The BFGS update: positive definiteness, determinant and recovery of a quadratic Hessian

The BFGS (Broyden–Fletcher–Goldfarb–Shanno) update corrects a model Hessian after each step of a geometry optimisation, using the change of the gradient over that step. At each line marked "Predict", write down an answer before reading on.

1. Premises and notation

Vectors are real columns with n entries, ᵀ marks the transpose, and Iₙ is the n × n unit matrix. Thus yᵀs is a number, the scalar product, while yyᵀ is a matrix that acts on a vector x as (yyᵀ)x = y(yᵀx). Within a line, a column is written in round brackets and a matrix row by row in square brackets. The energy and each coordinate are divided by fixed units of their own, so all entries are pure numbers.

Premise 1. The energy E(q) is a twice continuously differentiable function of n independent coordinates q. For a molecule, q fixes the positions of the nuclei and E is one Born–Oppenheimer surface. The gradient of E is g(q), and its Hessian, the matrix of second derivatives, is K(q).

Premise 2. The current model Hessian H is symmetric and positive definite, which means that xᵀHx > 0 for every x ≠ 0. Its eigenvalues are then positive, so det H > 0, and H⁻¹ exists and is also symmetric and positive definite.

Premise 3. A step leads from q to a different point q₊, where the gradient is g₊. The step and the change of gradient are

s = q₊ − q,   y = g₊ − g,

and they satisfy yᵀs ≠ 0.

Three numbers recur:

a = sᵀHs,   b = yᵀs,   c = yᵀH⁻¹y.   (1)

Since s ≠ 0, Premise 2 gives a > 0. The sign of b is left open.

2. What one step measures

Predict: two gradients are known, one at each end of the step. What do they reveal about the Hessian between the two points?

Follow the straight path q + ts from t = 0 to t = 1. By the chain rule, the derivative of g(q + ts) with respect to t is K(q + ts)s. Integration over t gives

y = ⟨K⟩s,   with ⟨K⟩ = ∫₀¹ K(q + ts) dt.   (2)

The two gradients therefore give the action of the path-averaged Hessian on one vector, the step. Multiplying by sᵀ gives b = sᵀ⟨K⟩s, which is the average of d²E/dt² along the path. So b is the mean curvature of the energy along the step, and a is the curvature that the model assigns to the same step.

We require the new model H₊ to be symmetric and to reproduce the information in (2):

H₊s = y.   (3)

This is the secant condition.

3. Building the update

The old model predicts the gradient change Hs, whereas the surface delivers y.

Predict: you may add to H a multiple of yyᵀ and a multiple of (Hs)(Hs)ᵀ. Which two multiples satisfy (3)?

Because H is symmetric, (Hs)ᵀ = sᵀH, and the trial form is

H₊ = H + λ yyᵀ + μ HssᵀH.

It is symmetric for any λ and μ. Apply it to s and use (1):

H₊s = Hs + λb y + μa Hs = λb y + (1 + μa)Hs.

The right side equals y when λ = 1/b and μ = −1/a. If y and Hs are linearly independent, comparison of coefficients forces this choice; if they are parallel, the same choice still satisfies (3). We take it as the definition of the BFGS update:

H₊ = H + yyᵀ/(yᵀs) − HssᵀH/(sᵀHs).   (4)

Both denominators are nonzero by Premises 2 and 3. Acting on s, the last term removes the old prediction Hs and the middle term puts y in its place.

4. When the new model is positive definite

Predict: which single vector x, put into xᵀH₊x, yields a necessary condition for positive definiteness at once?

Take x = s. The secant condition gives

sᵀH₊s = sᵀy = b.   (5)

Hence b > 0 is necessary. This argument used (3) and nothing else from the update, so no positive definite matrix can satisfy the secant condition for a step with yᵀs ≤ 0.

To see whether b > 0 is sufficient, take any x and evaluate the quadratic form of (4):

xᵀH₊x = xᵀHx − (sᵀHx)²/a + (yᵀx)²/b.   (6)

Predict: the second term is subtracted. Can it outweigh the first? Try to write the two together as one quadratic form in H.

Split x into a multiple of s and a remainder:

x = τs + z,   with τ = sᵀHx/a.

Expanding the quadratic form of z = x − τs gives

zᵀHz = xᵀHx − 2τ sᵀHx + τ²a = xᵀHx − (sᵀHx)²/a.

These are the first two terms of (6). Therefore

xᵀH₊x = zᵀHz + (yᵀx)²/b.   (7)

By Premise 2 the first term of (7) is positive unless z = 0. For b > 0 the second term is positive or zero.

Predict: with b > 0, can both terms vanish for the same nonzero x?

They cannot. If the first vanishes, then z = 0 and x = τs, with τ ≠ 0 because x ≠ 0. In that case yᵀx = τb, and the second term equals τ²b, which is positive. So xᵀH₊x > 0 for every x ≠ 0. Together with (5), this proves that under Premises 1 to 3

H₊ is positive definite if and only if yᵀs > 0.   (8)

Predict: if instead b < 0, how many eigenvalues of H₊ are negative?

At least one is, by (5). Now consider the vectors with yᵀx = 0, which form a subspace of dimension n − 1. On it, (7) reduces to zᵀHz. Here z = 0 would mean x = τs and 0 = yᵀx = τb, hence x = 0. The form xᵀH₊x is thus positive for every nonzero vector of this subspace.

Suppose that H₊ had two eigenvalues that were negative or zero. Their orthogonal eigenvectors would span a plane on which xᵀH₊x ≤ 0. A plane and a subspace of dimension n − 1 share a nonzero vector, because their dimensions add up to more than n. The form would be both positive and not positive on that vector, a contradiction. For b < 0, then, H₊ has one negative eigenvalue and n − 1 positive ones.

5. The determinant

Predict: for n = 1, equation (4) reduces to H₊ = y/s, so that H₊/H = b/a. For larger n the number c is available as well. Will the ratio det H₊/det H depend on it?

The correction in (4) is a sum of two matrices of rank one, and this lets us reduce the n × n determinant to a 2 × 2 one. Let W and V be any two matrices with n rows and two columns, and form the block matrix

M = [[Iₙ, −W], [Vᵀ, I₂]].

Adding multiples of some rows to other rows leaves a determinant unchanged, and the determinant of a block triangular matrix is the product of the determinants of its diagonal blocks. Subtracting Vᵀ times the first block row from the second turns M into

[[Iₙ, −W], [0, I₂ + VᵀW]].

Adding instead W times the second block row to the first turns M into

[[Iₙ + WVᵀ, 0], [Vᵀ, I₂]].

Both results have the determinant of M, so

det(Iₙ + WVᵀ) = det(I₂ + VᵀW).   (9)

Predict: which columns of W and V put (4) into the form H₊ = H(Iₙ + WVᵀ)?

Give W the columns H⁻¹y and s, and give V the columns y/b and −Hs/a. Then

WVᵀ = H⁻¹yyᵀ/b − ssᵀH/a,

and multiplication by H from the left returns the two correction terms of (4). Each entry of VᵀW is the scalar product of a column of V with a column of W:

row 1, column 1:   yᵀH⁻¹y/b = c/b,
row 1, column 2:   yᵀs/b = 1,
row 2, column 1:   −sᵀHH⁻¹y/a = −b/a,
row 2, column 2:   −sᵀHs/a = −1.

Adding the unit matrix gives

I₂ + VᵀW = [[1 + c/b, 1], [−b/a, 0]].

Its determinant is (1 + c/b) × 0 − 1 × (−b/a) = b/a. The number c drops out because it multiplies the zero in the corner. With (9) and the product rule for determinants,

det H₊ = det H × (yᵀs)/(sᵀHs).   (10)

The determinant is multiplied by the ratio of the surface's mean curvature to the model's curvature along the step. Since det H and a are positive, det H₊ has the sign of b, in agreement with the count of negative eigenvalues in Section 4.

6. Choosing the step

So far s has been any step. We now let the model choose its direction.

Premise 4. At a point with g ≠ 0 the step is

s = αp,   with p = −H⁻¹g and α > 0.   (11)

The vector p minimises the model energy change gᵀp + ½pᵀHp, whose gradient with respect to p is g + Hp. The factor α is set by a line search, that is, by examining E(q + αp) as a function of α.

Define d = gᵀH⁻¹g, which is positive by Premise 2. The slope of E(q + αp) at α = 0 is gᵀp = −d, so the energy falls at the start of the line. At the end of the step the slope is g₊ᵀp. Let σ be the ratio of the final slope to the initial one, so that g₊ᵀp = −σd.

Predict: what condition on σ keeps the new model positive definite?

From (11), Hs = −αg. The two curvatures become

a = (αp)ᵀ(−αg) = α²d,
b = α(g₊ᵀp − gᵀp) = αd(1 − σ).

By (8), H₊ is positive definite if and only if σ < 1: the slope must be algebraically larger at the end of the step than at its start. By (10),

det H₊/det H = (1 − σ)/α.   (12)

An exact line search is defined as one that returns a minimiser of E(q + αp) over α > 0, on the premise that one exists. The slope vanishes at that minimiser, so σ = 0 and

g₊ᵀs = 0,   b = αd > 0,   det H₊ = det H/α.   (13)

Such a search therefore secures both Premise 3 and the positive definiteness of H₊, and the update can be repeated with H₊ in the role of H. By (13), an exact search that shortens the model's step (α < 1) raises the determinant, and an exact search that lengthens it (α > 1) lowers the determinant.

7. Linear changes of coordinates

Introduce new coordinates q′ by q = Tq′ + w, where T is a constant invertible matrix and w is a constant vector. The energy of a given geometry is the same in both descriptions: E′(q′) = E(Tq′ + w).

Predict: do s and y transform in the same way? How must H transform?

The shift w cancels in a difference of positions, so s′ = T⁻¹s. The chain rule gives g′ = Tᵀg, and hence y′ = Tᵀy. For the model to assign the same curvature to the same displacement in both descriptions, its matrix must be

H′ = TᵀHT.   (14)

This matrix is positive definite, because xᵀH′x = (Tx)ᵀH(Tx) and Tx ≠ 0 for x ≠ 0. The ingredients of the update become

b′ = yᵀTT⁻¹s = b,
H′s′ = TᵀHTT⁻¹s = TᵀHs,
a′ = (T⁻¹s)ᵀTᵀHs = a.

Insert them into (4), written in the new coordinates:

H′₊ = TᵀHT + Tᵀyyᵀ T/b − TᵀHssᵀHT/a = TᵀH₊T.   (15)

Updating and then transforming gives the same matrix as transforming and then updating. The search direction follows suit:

p′ = −(TᵀHT)⁻¹Tᵀg = −T⁻¹H⁻¹g = T⁻¹p.

It follows that E′(q′ + αp′) = E(q + αp) for every α. A line search that works from this function of α returns the same α in both descriptions, and so the same new geometry. By (15), relation (14) holds again at that geometry. By induction the whole sequence of geometries is the same, provided that the starting geometry is the same and the starting model is transformed by (14).

Predict: is that proviso met if the unit matrix is used as the starting model in both sets of coordinates?

By (14), H = Iₙ requires H′ = TᵀT, which is the unit matrix if and only if T is orthogonal. For any other T the two runs start from different models.

Taking determinants in (14) gives det H′ = (det T)² det H. The determinant itself depends on the coordinates, while the ratio b/a in (10) does not.

8. A quadratic surface

Premise 5. The energy is

E(q) = ½(q − q*)ᵀA(q − q*),

where A is a constant, symmetric, positive definite matrix and q* is the position of the minimum. Every line search is exact, and the iteration stops when the gradient is zero.

Number the points q₀, q₁, …, and let step k lead from qₖ to qₖ₊₁ and update Hₖ to Hₖ₊₁. The starting model H₀ is any matrix allowed by Premise 2. The gradient is g = A(q − q*), so for every step

yₖ = Asₖ.   (16)

Along a search line the energy is the parabola

E(q + αp) = E(q) − αd + ½α² pᵀAp,

whose minimum lies at

α = d/(pᵀAp) = −gᵀp/(pᵀAp).   (17)

This value is positive, so the minimiser required in Section 6 exists, and by (13) and (8) every Hₖ is positive definite.

Predict: each update enforces the secant condition for the latest step. Does it spoil the conditions enforced for earlier steps?

It does not. We show by induction that three statements hold at every point qₖ that the iteration reaches:

(i) sᵢᵀAsⱼ = 0 for all i ≠ j with i, j < k (the steps are called conjugate);
(ii) gₖᵀsⱼ = 0 for all j < k;
(iii) Hₖsⱼ = yⱼ for all j < k.

For k = 1, statement (i) concerns no pair of steps, (ii) is the first relation in (13), and (iii) is the secant condition. Suppose that all three hold for some k and that gₖ ≠ 0, so that a further step sₖ = −αₖHₖ⁻¹gₖ is taken.

Predict: which of the statements turn sₖᵀAsⱼ into zero for j < k?

Use (16), then (iii) in the form Hₖ⁻¹yⱼ = sⱼ, then (ii):

sₖᵀAsⱼ = sₖᵀyⱼ = −αₖ gₖᵀHₖ⁻¹yⱼ = −αₖ gₖᵀsⱼ = 0.   (18)

Since A is symmetric, this extends (i) to k + 1.

Next, gₖ₊₁ = gₖ + Asₖ by (16). For j < k, statement (ii) and equation (18) give

gₖ₊₁ᵀsⱼ = gₖᵀsⱼ + sₖᵀAsⱼ = 0.

For j = k the same product vanishes by (13). This extends (ii).

Predict: when Hₖ₊₁ acts on an earlier step sⱼ, what do the two correction terms contribute?

From (4),

Hₖ₊₁sⱼ = Hₖsⱼ + yₖ(yₖᵀsⱼ)/bₖ − Hₖsₖ(sₖᵀHₖsⱼ)/aₖ.

The first bracket is yₖᵀsⱼ = sₖᵀAsⱼ, which is zero by (18). The second is sₖᵀHₖsⱼ = sₖᵀyⱼ by (iii), and this is zero by (18) too. Hence Hₖ₊₁sⱼ = Hₖsⱼ = yⱼ for j < k. For j = k the relation is the secant condition. This extends (iii) and completes the induction.

Predict: how many nonzero conjugate steps fit into n dimensions, and what follows when that many have been taken?

Suppose that a combination Σⱼ γⱼsⱼ of the steps is zero. Multiplying by sᵢᵀA and using (i) leaves γᵢ sᵢᵀAsᵢ = 0, and so γᵢ = 0, because A is positive definite. The steps are linearly independent, and there are at most n of them.

If n steps are taken, the square matrix S with columns s₀, …, sₙ₋₁ is invertible. Statement (ii) reads Sᵀgₙ = 0, so gₙ = 0. Statement (iii) with (16) reads HₙS = AS, and multiplication by S⁻¹ from the right gives Hₙ = A. Thus

qₙ = q*,   Hₙ = A.   (19)

Here Hₙ includes the update made after the last step. Applying the determinant rule in (13) to each of the n steps gives a relation between the step factors:

α₀α₁ ⋯ αₙ₋₁ = det H₀/det A.   (20)

The product is the same for all starting points from which n steps are taken.

Predict: must the model equal A whenever the minimum has been reached?

No, because the gradient may vanish after m < n steps. Statement (iii) then makes Hₘ agree with A on combinations of those m steps, and the two matrices can differ elsewhere. For a counterexample take A = [[2, 0], [0, 3]], H₀ = I₂, q* = (0, 0) and q₀ = (1, 0). Then p₀ = (−2, 0), and (17) gives α₀ = 1/2, so that the first step lands on the minimum. With s₀ = (−1, 0) and y₀ = (−2, 0), equation (4) gives H₁ = [[2, 0], [0, 1]], which is not A.

9. The results and their premises

Under Premises 1 to 3, the update (4) satisfies H₊s = y, has the determinant det H × (yᵀs)/(sᵀHs), and is positive definite if and only if yᵀs > 0. With Premise 4 and a line search that works from the energy along the line, the sequence of geometries is unchanged by an invertible linear change of coordinates, provided that the starting model is transformed by (14). With Premise 5 as well, the minimum is reached in at most n steps, and if all n are taken the final model equals the Hessian A.

10. Numerical illustration: H₂O in C₂ᵥ symmetry

Describe H₂O by its two O–H bond lengths r₁ and r₂ and its bond angle θ. Let δr₁, δr₂ and δθ be their displacements from the equilibrium values rₑ and θₑ, and take the model force field

E = ½f₁(δr₁² + δr₂²) + f₂ δr₁δr₂ + ½f₃ δθ² + f₄(δr₁ + δr₂)δθ.

Its parameters are assumed: rₑ = 0.96 Å, θₑ = 1.8 rad, f₁ = 50 eV/Å², f₂ = −1 eV/Å², f₃ = 4 eV/rad² and f₄ = 1.5 eV/(Å rad). All results below belong to this model.

In C₂ᵥ symmetry r₁ = r₂ = r, which leaves n = 2 coordinates. We use q = (δr/Å, δθ/rad) and measure energies in eV, so that q* = (0, 0).

Predict: is the first diagonal element of A equal to f₁?

A change of r stretches both bonds. Setting δr₁ = δr₂ = δr gives

E = (f₁ + f₂)δr² + 2f₄ δr δθ + ½f₃ δθ²,

and differentiating twice gives, in the chosen units,

A = [[2(f₁ + f₂), 2f₄], [2f₄, f₃]] = [[98.00, 3.00], [3.00, 4.00]].

Its trace and its determinant, det A = 383.0, are positive, so both eigenvalues are positive, as Premise 5 requires.

As the starting model H₀ take an assumed diagonal matrix with entries 70 eV/Å² for the stretch and 7 eV/rad² for the bend, so that det H₀ = 490.0. Start at r = 1.00 Å and θ = 2.0 rad, where E = 0.182 eV.

First step. Equations (11), (17) and (16) give

g₀ = (4.520, 0.9200),
p₀ = (−0.06457, −0.1314),
α₀ = 0.7809,
s₀ = (−0.05042, −0.1026),
y₀ = (−5.249, −0.5618).

The new geometry is r = 0.9496 Å and θ = 1.8974 rad, with E = 0.0212 eV. The two curvatures are a₀ = 0.2517 and b₀ = 0.3223.

Predict: is H₁ positive definite, and is its determinant above or below that of H₀?

Since b₀ > a₀ > 0, equation (8) makes H₁ positive definite, and (10) raises the determinant by the factor b₀/a₀ = 1.281, to 627.5. Carrying out the update (4) gives

H₁ = [[105.990, -0.925], [-0.925, 5.929]].

Its eigenvalues are 5.920 and 106.0, and the determinant computed from its entries is 627.5. Its stretch–bend element has the opposite sign to that of A, although H₁ and A act alike on s₀.

Second step. The gradient is now g₁ = (−0.7291, 0.3582), which is not zero, so a second step is taken.

Predict: find α₁ without doing the line search.

Equation (20) requires α₁ = det H₀/(α₀ det A) = 1.638. The direct calculation from (11), (17) and (16) gives

p₁ = (0.006360, −0.05943),
α₁ = 1.638,
s₁ = (0.01042, −0.09737),
y₁ = (0.7291, −0.3582).

The curvatures are a₁ = 0.06960 and b₁ = 0.04248. By (10) the determinant falls to 383.0, which is det A. The second update gives

H₂ = [[98.00, 3.00], [3.00, 4.00]],

and the geometry is r = 0.9600 Å and θ = 1.8000 rad. As (19) requires for n = 2, two steps have reached the minimum of the model and recovered its Hessian in the two C₂ᵥ coordinates, including the stretch–bend coupling that H₀ lacked.

In which directions does each model have the right curvature? The plot shows the ratio xᵀHₖx/xᵀAx for the three models of this example against the direction x = (cos φ, sin φ) in the coordinates q, where φ = 0 is a pure stretch. H₀ is too soft for the stretch and too stiff for the bend; H₁ is exact along the line of s₀, at φ = 63.8°, and too stiff elsewhere; and H₂, after the step along φ = 96.1°, is exact in every direction.

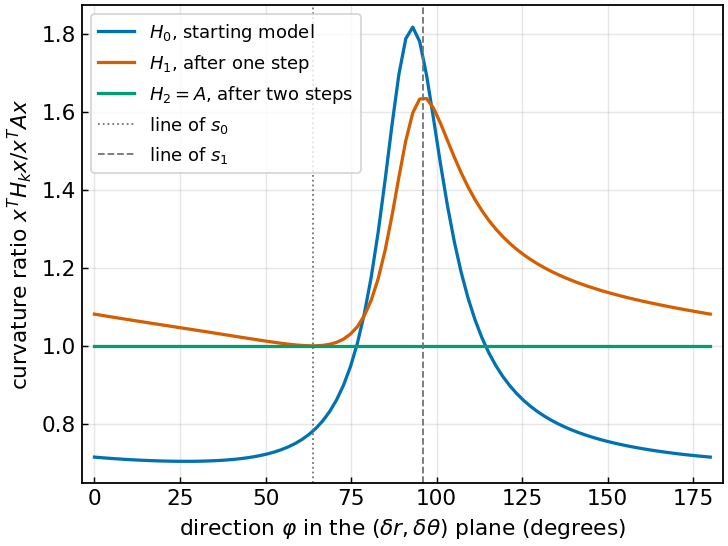

